# Phase-crossover thickness of a columnar polycrystalline film

A polycrystalline oxide film holds free energy in its grain interiors, at its two electrode interfaces and at its grain boundaries. These three parts scale differently with film thickness and grain diameter. The phase of lower total free energy can therefore change with the dimensions of the film.

## 1. Premises and conventions

**P1. System.** A planar film of area $A$ lies between two electrodes. It is periodic in its plane, so it has no outer edge. Temperature, pressure and composition are fixed. No voltage is applied, and no matter is exchanged with the electrodes.

**P2. Phases.** Two phases compete: monoclinic ($p=m$) and tetragonal ($p=t$). The states compared are a film wholly in phase $m$ and a film wholly in phase $t$. Section 6 relaxes this premise.

**P3. Columnar grains.** Each grain spans the full thickness $h$. Its walls are perpendicular to the electrodes. The grains fill the film without voids.

**P4. Fixed grain pattern.** The two states have the same pattern of grains. The pattern is a constraint and is not varied in the comparison.

**P5. Additivity.** The Gibbs free energy is the sum of a term proportional to volume, terms proportional to the two interface areas, and a term proportional to the grain-boundary area. No energy is assigned to the lines where these surfaces meet.

**P6. Constant coefficients.** The coefficients of these terms depend on the phase. They do not depend on $h$, on grain size or on grain orientation. Any elastic energy is taken to be uniform and is included in the volume term.

**P7. Criterion.** By the second law at fixed temperature and pressure, the favoured state is the one of lower Gibbs free energy. "Favoured" has this meaning throughout and implies no transformation rate.

| Symbol | Meaning | Unit |
|---|---|---|
| $g_p$ | bulk free energy per volume | J/m³ |
| $\Gamma_p^{\mathrm{top}}$, $\Gamma_p^{\mathrm{bot}}$ | free energy per area of the top and bottom interface | J/m² |
| $\gamma_p$ | free energy per area of a boundary between two grains of phase $p$ | J/m² |
| $h$ | film thickness | m |
| $D$ | grain diameter, defined in Section 2 | m |

The two interface energies enter through their sum,

$$\Gamma_p=\Gamma_p^{\mathrm{top}}+\Gamma_p^{\mathrm{bot}}. \tag{1}$$

The energy $\gamma_p$ belongs to the whole boundary, with both of its sides counted together.

**Equal amounts of oxide.** The phases may differ in volume per formula unit, so they are compared at the same number $N$ of formula units. Fix one reference volume $v_0$ per formula unit and define

$$h=\frac{Nv_0}{A},\qquad g_p=\frac{\mu_p}{v_0}, \tag{2}$$

where $\mu_p$ is the bulk Gibbs free energy per formula unit. Then $g_pAh=N\mu_p$ in either phase, and one value of $h$ labels both states. All volumes and areas below refer to this reference geometry. Interface and boundary energies are excesses over $N\mu_p$.

**Signs.** Define three differences:

$$\Delta g=g_t-g_m,\qquad \Delta\Gamma=\Gamma_m-\Gamma_t,\qquad \Delta\gamma=\gamma_m-\gamma_t. \tag{3}$$

The order of the phases in $\Delta g$ is opposite to that in the other two. Positive $\Delta g$ is a bulk cost of the tetragonal phase. Positive $\Delta\Gamma$ and $\Delta\gamma$ are savings that the tetragonal phase makes at interfaces and boundaries.

## 2. Grain-boundary area per volume

**Step 1: one cylindrical grain.** A cylinder of diameter $D$ and height $h$ has volume $\pi D^2h/4$ and wall area $\pi Dh$. Each piece of wall is shared with a neighbour, so half of the wall belongs to this grain. The boundary area per volume is

$$s=\frac{\tfrac12\,\pi Dh}{\pi D^2h/4}=\frac{2}{D}. \tag{4}$$

The height cancels because wall area and volume are both proportional to $h$.

**Step 2: a space-filling pattern.** Equal circles leave gaps in a plane, whereas P3 requires a filled film. The count is therefore repeated for grains of arbitrary cross-section.

Let grain $i$ have cross-sectional area $A_i$ and perimeter $P_i$. By P3, $\sum_iA_i=A$. By P1 there is no outer edge, so each boundary segment appears twice in the sum of the perimeters. The total boundary length in the plane is

$$L=\tfrac12\sum_iP_i .$$

The walls are vertical, so the boundary area is $hL$. Division by the volume $hA$ gives

$$s=\frac{L}{A}=\frac{\sum_iP_i}{2\sum_iA_i}.$$

Define the grain diameter of the pattern by

$$D=\frac{4\sum_iA_i}{\sum_iP_i}. \tag{5}$$

With this definition $s=2/D$ holds for any columnar pattern. For a circle, four times the area divided by the perimeter is the ordinary diameter. A space-filling pattern thus has the same $s$ as the cylinder of Step 1 whose diameter is given by (5).

**Step 3: regular grains.** Take a polygon whose sides all touch an inscribed circle of diameter $d$. Join its corners to the centre of the circle. This cuts it into triangles of height $d/2$ whose bases add up to the perimeter $P$. Its area is $Pd/4$, and (5) gives $D=d$.

- Squares of side $a$ have $D=a$.
- Regular hexagons of side $a$ have area $3\sqrt3\,a^2/2$ and perimeter $6a$, so $D=\sqrt3\,a$, the distance between opposite sides.

The diameter (5) differs from the diameter $D_{\mathrm{eq}}=\sqrt{4A_i/\pi}$ of a circle of equal area. The ratio $D/D_{\mathrm{eq}}$ is $\sqrt{\pi}/2$ = 0.886 for squares and $\sqrt{\pi/(2\sqrt3)}$ = 0.952 for regular hexagons.

**Step 4: unequal grains.** Give each grain its own diameter $D_i=4A_i/P_i$. Insert $P_i=4A_i/D_i$ in (5):

$$\frac1D=\sum_i\frac{A_i}{A}\,\frac{1}{D_i}. \tag{6}$$

So $1/D$ is the area-weighted mean of the $1/D_i$. It follows that $D$ lies between the smallest and the largest $D_i$.

## 3. Free energy of a single-phase film

**Step 5: add the terms.** By P5 and P6 the film in phase $p$ has three contributions.

- Interiors: the volume $Ah$ contributes $g_pAh$.
- Interfaces: each has area $A$, and by (1) the two together contribute $\Gamma_pA$.
- Boundaries: the area $sAh=2Ah/D$ contributes $2\gamma_pAh/D$.

Let $\Phi_p$ be the Gibbs free energy per electrode area. Adding the three terms and dividing by $A$ gives

$$\Phi_p(h,D)=h\left(g_p+\frac{2\gamma_p}{D}\right)+\Gamma_p. \tag{7}$$

The same expression follows from a single cylinder. Its free energy, with half of its wall, is

$$G_p^{\mathrm{grain}}=\frac{\pi D^2h}{4}\,g_p+\frac{\pi D^2}{4}\,\Gamma_p+\frac{\pi Dh}{2}\,\gamma_p ,$$

and division by its footprint $\pi D^2/4$ returns (7).

**Step 6: read off the scaling.** At fixed $D$, (7) is a straight line in $h$. Its intercept is $\Gamma_p$ and its slope is

$$b_p=g_p+\frac{2\gamma_p}{D}. \tag{8}$$

The boundaries belong to the slope, because a thicker film has proportionally taller walls. They act as a shift of the bulk free-energy density.

At fixed $h$, $\partial\Phi_p/\partial D=-2h\gamma_p/D^2$. This is negative for $\gamma_p>0$, so (7) has no minimum at finite $D$. The diameter must be supplied as a constraint, which is the role of P4.

## 4. The crossover thickness

**Step 7: subtract.** By (2) and P4, both states have the same $h$ and $D$. Define $\Delta\Phi=\Phi_t-\Phi_m$. From (7),

$$\Delta\Phi=h\left[(g_t-g_m)+\frac{2(\gamma_t-\gamma_m)}{D}\right]+(\Gamma_t-\Gamma_m).$$

With the signs of (3) this becomes

$$\Delta\Phi=hB-\Delta\Gamma,\qquad B=\Delta g-\frac{2\Delta\gamma}{D}. \tag{9}$$

Here $B=b_t-b_m$ is the net cost per volume of the tetragonal phase after its boundary saving has been deducted.

**Step 8: apply the criterion.** By P7 the tetragonal film is favoured when $\Delta\Phi<0$, that is, when

$$hB<\Delta\Gamma .$$

**Step 9: solve for the thickness.** Let $B>0$. Division by $B$ then keeps the direction of the inequality and gives $h<\Delta\Gamma/B$. Let also $\Delta\Gamma>0$, so that positive thicknesses satisfy it. The tetragonal phase is then favoured for $h<h_c$, with

$$\boxed{\,h_c=\frac{\Gamma_m-\Gamma_t}{g_t-g_m-2(\gamma_m-\gamma_t)/D}\,} \tag{10}$$

The result holds under P1–P7 when numerator and denominator are both positive. The numerator is an energy per area and the denominator an energy per volume, so $h_c$ is a length.

**Step 10: the other signs.** For $B\neq0$, define $h_c=\Delta\Gamma/B$ whatever its sign. Then (9) factorises:

$$\Delta\Phi=B\,(h-h_c). \tag{11}$$

At fixed $D$ the difference is linear in $h$, so it changes sign at most once. Equations (9) and (11) give all cases.

| $\Delta\Gamma$ | $B$ | Favoured phase |
|---|---|---|
| positive | positive | $t$ for $h<h_c$; $m$ for $h>h_c$ |
| positive | zero or negative | $t$ at every thickness |
| negative | zero or positive | $m$ at every thickness |
| negative | negative | $m$ for $h<h_c$; $t$ for $h>h_c$ |
| zero | positive | $m$ at every thickness |
| zero | negative | $t$ at every thickness |

If both quantities vanish, the two films have equal free energy at every thickness. In the fourth row the quotient (10) is positive, but the order of the phases is reversed. A positive quotient is therefore not enough to conclude that thin films are tetragonal. Numerator and denominator must be checked separately.

## 5. Dependence on grain size and on the energies

In this section take $\Delta g$, $\Delta\Gamma$ and $\Delta\gamma$ all positive. The bulk then favours $m$, while interfaces and boundaries favour $t$.

**Step 11: two lengths.** Define

$$h_\infty=\frac{\Delta\Gamma}{\Delta g},\qquad D_0=\frac{2\Delta\gamma}{\Delta g}. \tag{12}$$

Then $B=\Delta g\,(1-D_0/D)$, so the condition $B>0$ is $D>D_0$. Divide (9) by the positive quantity $h\,\Delta g$:

$$\frac{\Delta\Phi}{h\,\Delta g}=1-\frac{h_\infty}{h}-\frac{D_0}{D}. \tag{13}$$

The tetragonal phase is favoured when

$$\frac{h_\infty}{h}+\frac{D_0}{D}>1 .$$

The two terms on the left are the fractions of the bulk cost repaid by the interfaces and by the boundaries. In the plane of $1/h$ and $1/D$ the phase boundary is a straight line with intercepts $1/h_\infty$ and $1/D_0$. The monoclinic region is the triangle between this line and the axes.

**Step 12: vary the diameter.** In terms of (12), the result (10) reads

$$h_c(D)=\frac{h_\infty D}{D-D_0},\qquad \frac{dh_c}{dD}=-\frac{h_\infty D_0}{(D-D_0)^2}<0\qquad(D>D_0). \tag{14}$$

- As $D\to\infty$, $h_c\to h_\infty$. This is the crossover thickness of a film without grain boundaries.
- For finite $D>D_0$, $h_c$ exceeds $h_\infty$, and it rises as the grains become finer.
- As $D$ falls to $D_0$, $h_c$ diverges.
- For $D\le D_0$, the boundary saving by itself repays the bulk cost, and $t$ is favoured at every thickness.

**Step 13: fix the thickness instead.** For $h\le h_\infty$, (13) is negative at every finite $D$, so $t$ is favoured for any grain size. For $h>h_\infty$, set (13) to zero and solve for the diameter:

$$D_c(h)=\frac{D_0\,h}{h-h_\infty}. \tag{15}$$

The right side of (13) increases with $D$. Hence $t$ is favoured for $D<D_c$ and $m$ for $D>D_c$. Coarsening the grains through $D_c$ reverses the order of the two phases at constant thickness.

**Step 14: vary the energies.** Differentiate the identity $h_cB=\Delta\Gamma$ at fixed $D$. This gives $B\,dh_c=d(\Delta\Gamma)-h_c\,dB$, or

$$dh_c=\frac1B\left[d(\Delta\Gamma)-h_c\,d(\Delta g)+\frac{2h_c}{D}\,d(\Delta\gamma)\right]. \tag{16}$$

A larger interface or boundary saving raises $h_c$. A larger bulk cost lowers it. A change of electrode that shifts $\Gamma_m$ and $\Gamma_t$ by the same amount leaves $h_c$ unchanged.

**Step 15: alloying.** Add a solute at a fraction $x$ that is uniform and equal in both phases. Assume $\Delta g=\Delta g_0-\kappa x$ with constant $\kappa>0$, and let $\Delta\Gamma$ and $\Delta\gamma$ be independent of $x$. Let the denominator of (10) be positive at $x=0$. Substitution gives

$$h_c(x)=\frac{\Delta\Gamma}{\kappa\,(x_D-x)},\qquad x_D=\frac{\Delta g_0-2\Delta\gamma/D}{\kappa}\qquad(x<x_D). \tag{17}$$

The crossover thickness rises with $x$ and diverges at $x_D$. The bulk phases become level at $x=\Delta g_0/\kappa$. The boundaries thus lower the solute fraction needed to favour $t$ at every thickness by $2\Delta\gamma/(\kappa D)$.

## 6. Films that contain both phases

Equation (10) compares two single-phase films. Now relax P2 in two ways, one at a time, and find conditions under which a mixed film does not lie below both.

**Step 16: grains of different phase side by side.** Let grain $i$ be wholly in phase $p_i$. Give a boundary between unlike grains the energy $\gamma_{tm}$ per area, and let $L_{tm}$ be the total length of such boundaries in the plane. Define

$$w=\gamma_{tm}-\tfrac12(\gamma_t+\gamma_m).$$

Charge each grain $\gamma_{p_i}/2$ per area of its wall. A boundary between like grains then receives its full energy. A boundary between unlike grains receives $(\gamma_t+\gamma_m)/2$, which leaves the remainder $w$. The total free energy is

$$G=\sum_i\left[A_i\,(hg_{p_i}+\Gamma_{p_i})+\tfrac12P_i\,h\,\gamma_{p_i}\right]+h\,w\,L_{tm}.$$

Use $P_i/2=2A_i/D_i$ and compare each bracket with (7):

$$\frac GA=\sum_i\frac{A_i}{A}\,\Phi_{p_i}(h,D_i)+h\,w\,\frac{L_{tm}}{A}. \tag{18}$$

**Step 17: equal grains.** Let all $D_i=D$, and let $f$ be the tetragonal fraction of the area. Then (18) becomes

$$\frac GA=f\,\Phi_t+(1-f)\,\Phi_m+h\,w\,\frac{L_{tm}}{A}. \tag{19}$$

The first two terms are a weighted mean of $\Phi_t$ and $\Phi_m$, which cannot be less than the smaller of the two. For $w\ge0$ the last term is not negative. No such mixture then lies below the better single-phase film. Under the conditions of (10), the minimum jumps from $f=1$ to $f=0$ as $h$ increases through $h_c$.

**Step 18: unequal grains.** Take $w=0$, the signs of Section 5, and all $D_i>D_0$. The terms of (18) are then independent, and each is minimised separately. Grain $i$ is favoured in phase $t$ for $h<h_c(D_i)$.

By (14), the largest grains have the smallest crossover thickness. Between $h_c(D_{\max})$ and $h_c(D_{\min})$ the state of lowest free energy is mixed: small grains are tetragonal and large grains monoclinic. By Step 4, the value of (10) for the whole pattern lies in this interval. It remains the thickness at which the two single-phase films are level.

**Step 19: layers of different phase.** Now let the film consist of alternating layers of the two phases, parallel to the electrodes, with the same grain pattern throughout. There are $n\ge1$ internal interfaces, each of energy $\sigma$ per area. Let $\varphi$ be the tetragonal fraction of the thickness. Let $p$ be the phase of the top layer and $q$ that of the bottom layer. With (8), additivity gives

$$\Phi_{\mathrm{lay}}=h\,[\varphi\,b_t+(1-\varphi)\,b_m]+\Gamma_p^{\mathrm{top}}+\Gamma_q^{\mathrm{bot}}+n\sigma .$$

Let $r$ be the phase with the smaller slope, or either phase if the slopes are equal. The square bracket is at least $b_r$, so

$$\Phi_{\mathrm{lay}}-\Phi_r\ \ge\ (\Gamma_p^{\mathrm{top}}-\Gamma_r^{\mathrm{top}})+(\Gamma_q^{\mathrm{bot}}-\Gamma_r^{\mathrm{bot}})+n\sigma .$$

Suppose that

$$\sigma\ge\left|\Gamma_m^{\mathrm{top}}-\Gamma_t^{\mathrm{top}}\right|\quad\text{and}\quad\sigma\ge\left|\Gamma_m^{\mathrm{bot}}-\Gamma_t^{\mathrm{bot}}\right|. \tag{20}$$

Each difference in parentheses is then zero if that outer layer is in phase $r$, and at least $-\sigma$ otherwise. There are three cases.

- Both outer layers are in phase $r$. Both differences vanish, and $n\sigma\ge0$.
- One outer layer is in phase $r$. The differences add to at least $-\sigma$, and $n\ge1$.
- Neither outer layer is in phase $r$. The differences add to at least $-2\sigma$. A layer of phase $r$ lies between the outer layers, so $n\ge2$.

In each case $\Phi_{\mathrm{lay}}\ge\Phi_r$. Condition (20) is thus sufficient to keep layered films from lying below the better single-phase film.

## 7. Grain diameter tied to the thickness

Return to single-phase films. Consider a series of films in which $D=\lambda h$, with a fixed ratio $\lambda>0$. At each thickness the two phases still share one grain pattern, so P4 and (9) hold. The right side of (10) now depends on $h$ through $D$, and the crossover must be solved for afresh.

**Step 20: substitute before solving.** The boundary area per electrode area is $2h/D=2/\lambda$, the same for every film of the series. Equation (9) becomes

$$\Delta\Phi=h\,\Delta g-\left(\Delta\Gamma+\frac{2\Delta\gamma}{\lambda}\right). \tag{21}$$

The boundary term has moved from the slope to the intercept. Along the series the boundaries act as an additional interface.

**Step 21: solve.** Let $\Delta g>0$, and let the bracket in (21) be positive. Then $t$ is favoured below the thickness $(\Delta\Gamma+2\Delta\gamma/\lambda)/\Delta g$ and $m$ above it. The condition is on the sum of the two savings, so either one may be negative. For $D=h$, that is $\lambda=1$, the crossover thickness is

$$\boxed{\,h_*=\frac{(\Gamma_m-\Gamma_t)+2(\gamma_m-\gamma_t)}{g_t-g_m}=h_\infty+D_0\,} \tag{22}$$

and (21) reads $\Delta\Phi=\Delta g\,(h-h_*)$.

**Step 22: consistency with (10).** Take the signs of Section 5. At $D=h_*$ the denominator of (10) is

$$B=\Delta g\left(1-\frac{D_0}{h_*}\right)=\Delta g\,\frac{h_\infty}{h_*}>0 ,$$

so (10) applies. It gives $h_c(h_*)=\Delta\Gamma\,h_*/(\Delta g\,h_\infty)=h_*$. Thus $h_*$ is the fixed point of the function $h_c(D)$.

For any other film of the series with $h>D_0$, (14) gives

$$h_c(D=h)-h=\frac{h\,(h_*-h)}{h-D_0}. \tag{23}$$

The factor $h/(h-D_0)$ is positive, so the tests $h<h_c(D=h)$ and $h<h_*$ are equivalent. For $h\le D_0$ the denominator $B$ is not positive and $t$ is favoured, in agreement with $h<h_*$. The two lengths have different meanings: $h_c(D)$ is the crossover at constant grain diameter, and $h_*$ is the crossover along the series.

**Step 23: sensitivity.** From (22),

$$\frac{\partial h_*}{\partial(\Delta\Gamma)}=\frac{1}{\Delta g},\qquad \frac{\partial h_*}{\partial(\Delta\gamma)}=\frac{2}{\Delta g},\qquad \frac{\partial h_*}{\partial(\Delta g)}=-\frac{h_*}{\Delta g}. \tag{24}$$

A change in the boundary saving moves $h_*$ twice as far as an equal change in the summed interface saving.

## 8. Numerical illustration: a model ZrO₂ capacitor dielectric with $D=h$

Model a ZrO₂ dielectric between two electrodes as a single-phase columnar film obeying P1–P7, with $D=h$. All energies are assumed round parameters. The results belong to this model and are not measured properties of ZrO₂.

The assumed bulk difference is $\Delta g$ = 250 J/cm³, which equals 0.250 J m⁻² nm⁻¹. The assumed energies per area are:

| Surface | Monoclinic (J/m²) | Tetragonal (J/m²) |
|---|---|---|
| top interface | 1.5 | 1.1 |
| bottom interface | 1.4 | 0.8 |
| grain boundary | 1.0 | 0.7 |

**Differences.** By (1), $\Gamma_m$ = 2.90 J/m² and $\Gamma_t$ = 1.90 J/m². By (3), $\Delta\Gamma$ = 1 J/m² and $\Delta\gamma$ = 0.300 J/m². All three differences are positive, so Sections 5 and 7 apply.

**Lengths.** By (12), $h_\infty$ = 4 nm and $D_0$ = 2.40 nm. By (22), the crossover thickness is their sum:

**$h_*$ = 6.40 nm.**

The grain boundaries supply the share $D_0/h_*$ = 37.5 % of this thickness.

**Check against (10).** At $D=h_*$ the denominator is $B$ = 0.156 J m⁻² nm⁻¹, which is positive. Dividing $\Delta\Gamma$ by it returns $h_c$ = 6.40 nm.

**Films of the series.** The table lists $B$ and $\Delta\Phi$ from (9), and $h_c$ from (10) at the grain diameter of each film.

| $h=D$ (nm) | $B$ (J m⁻² nm⁻¹) | $h_c(D)$ (nm) | $\Delta\Phi$ (J/m²) | Favoured phase |
|---|---|---|---|---|
| 2.0 | -0.050 | none | -1.10 | $t$ |
| 3.0 | 0.050 | 20.00 | -0.85 | $t$ |
| 5.0 | 0.130 | 7.69 | -0.35 | $t$ |
| 6.4 | 0.156 | 6.40 | 0 | level |
| 8.0 | 0.175 | 5.71 | 0.40 | $m$ |
| 12.0 | 0.200 | 5.00 | 1.40 | $m$ |

In the first row $D<D_0$, so $B$ is negative and there is no crossover at that grain diameter. In the second and third rows $h<h_c(D)$. In the last two rows $h>h_c(D)$. The sign of $\Delta\Phi$ changes at $h_*$, as (23) requires.

The grain diameter $D$ is varied in the figure, which shows $h_c(D)$ from (10) with the energies fixed at their assumed values; $t$ is favoured below this curve and $m$ above it. The curve rises steeply as $D$ falls toward $D_0$ = 2.40 nm and approaches $h_\infty$ = 4 nm for coarse grains. The films of the series lie on the straight line $h=D$, which crosses the curve at $h_*$ = 6.40 nm.

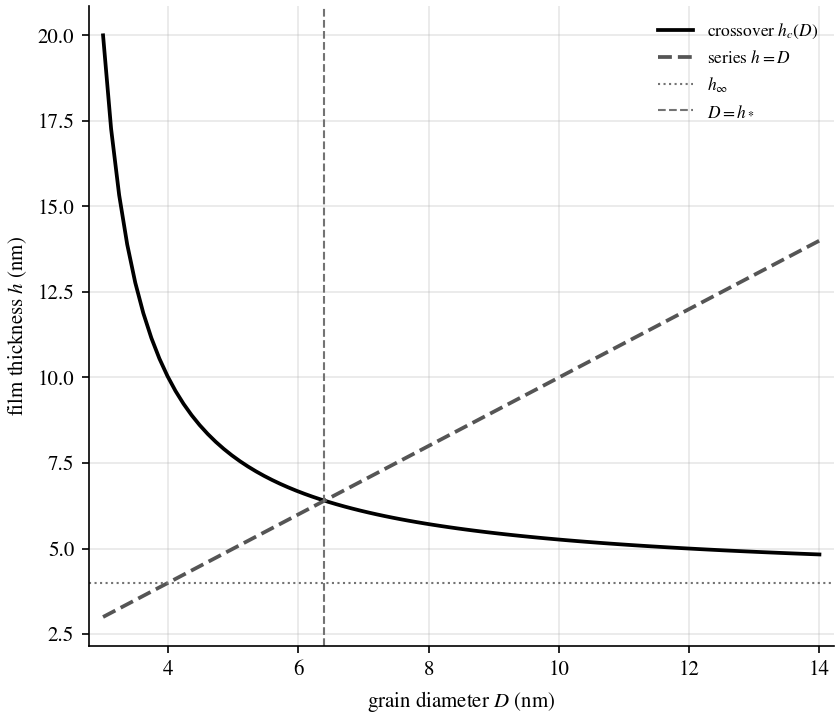

**Role of the boundaries.** The film of thickness 5 nm lies between $h_\infty$ and $h_*$. Without grain boundaries it would be favoured in the monoclinic phase; with $D=h$ it is favoured in the tetragonal phase. By (15), it keeps this preference until its grains coarsen to $D_c$ = 12 nm.

**Dependence on the assumed energies.** By (24), raising $\Delta\Gamma$ by 0.1 J/m² raises $h_*$ by 0.400 nm. The same increase in $\Delta\gamma$ raises it by 0.800 nm. With the energies as assumed, the model dielectric with $D=h$ is favoured in the tetragonal phase below 6.40 nm and in the monoclinic phase above that thickness.